# Do I need electronic friction in my trajectory?

**Question.** I simulate an atom of mass 14 u hitting a metal, and it spends about 20 fs in the electron density. Can I leave out electronic friction? And if I need it, may I take the hydrogen coefficient and scale it by $Z^2$?

**Answer.** For 20 fs you can probably leave it out, if an energy error of a few per cent is acceptable. Don't use the $Z^2$ scaling.

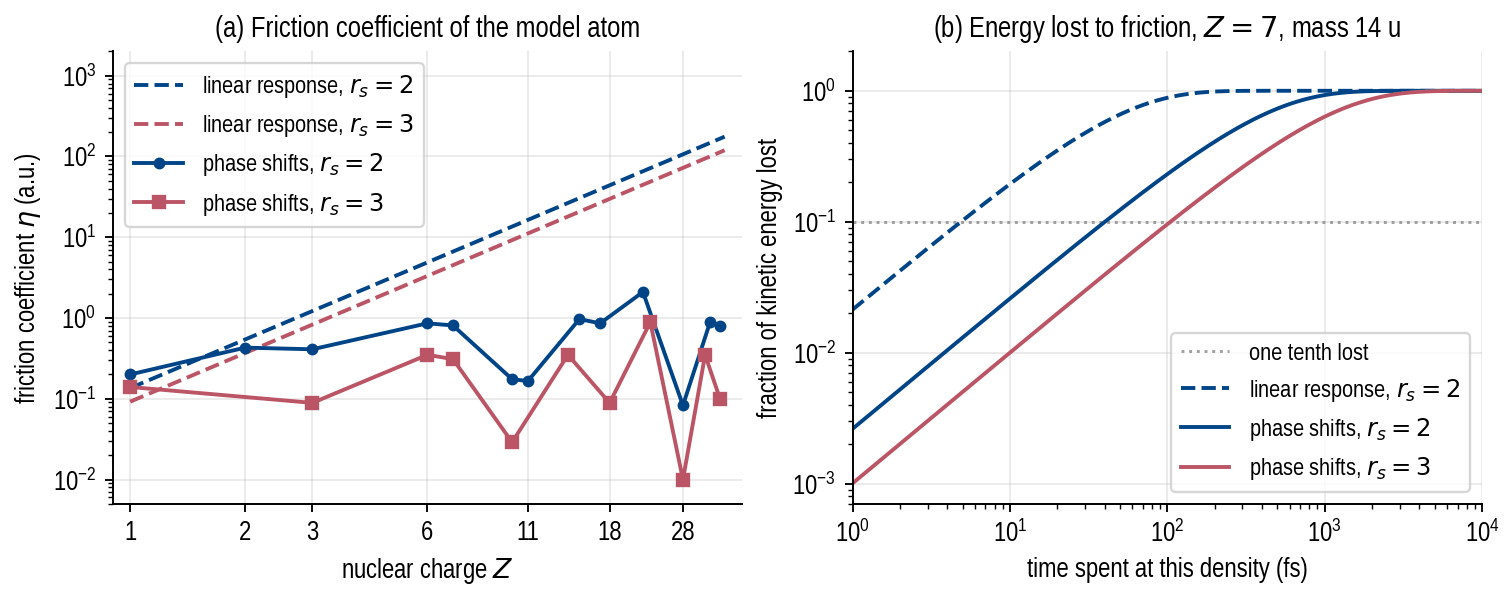

**Start with panel (b).** Go up from 20 fs to the solid blue curve: the loss is about 5%. This is for $r_s=2$ bohr, a density typical of a metal's interior ($r_s$ is the radius of the sphere holding one electron). The salmon curve, for a thinner gas, gives about 2%.

Now choose your tolerance. If it is one tenth, follow the dotted line to the solid curve for your density and read the time below the crossing. Well to the left of that time, friction is a small correction. There the curves have slope one, so half the time means half the loss. By several picoseconds, friction has taken nearly all the initial kinetic energy at either density.

For another mass $M$ or friction coefficient $\eta$, multiply the crossing time on the solid blue curve by

$$\frac{M}{14\ \mathrm{u}}\times\frac{0.8\ \mathrm{a.u.}}{\eta}.$$

**Then use panel (a) to test the scaling.** At $r_s=2$, the blue point at $Z=1$ sits at 0.2 a.u. Scaling by $7^2$ gives about 10 a.u., while the point at $Z=7$ is near 0.8: you would overestimate friction twelvefold. Linear response, the dashed line, has the $Z^2$ law built in. In panel (b) it would have your atom lose about a third of its energy in 20 fs, which would reverse the decision.

The law fails because friction comes from electrons scattering at the Fermi level, and that scattering depends on how the atom's shells are filled. A nearly closed shell can leave little scattering even when the nuclear charge is large. Follow the blue points from their highest value to the next one on the right: $Z$ grows by about a quarter, and $\eta$ drops by more than a factor of ten.

**How far to trust the numbers.** These are model atoms in a uniform electron gas, each with a simple screened potential, so $Z=7$ is not real nitrogen. Another screening shape changes $\eta$ at $Z=7$ and $r_s=2$ only from 0.81 to 0.73 a.u., but at $Z=10$ it raises it from 0.17 to 0.64. Your 20 fs estimate has room for the first change. For an element near a dip, get $\eta$ from a self-consistent calculation before you decide.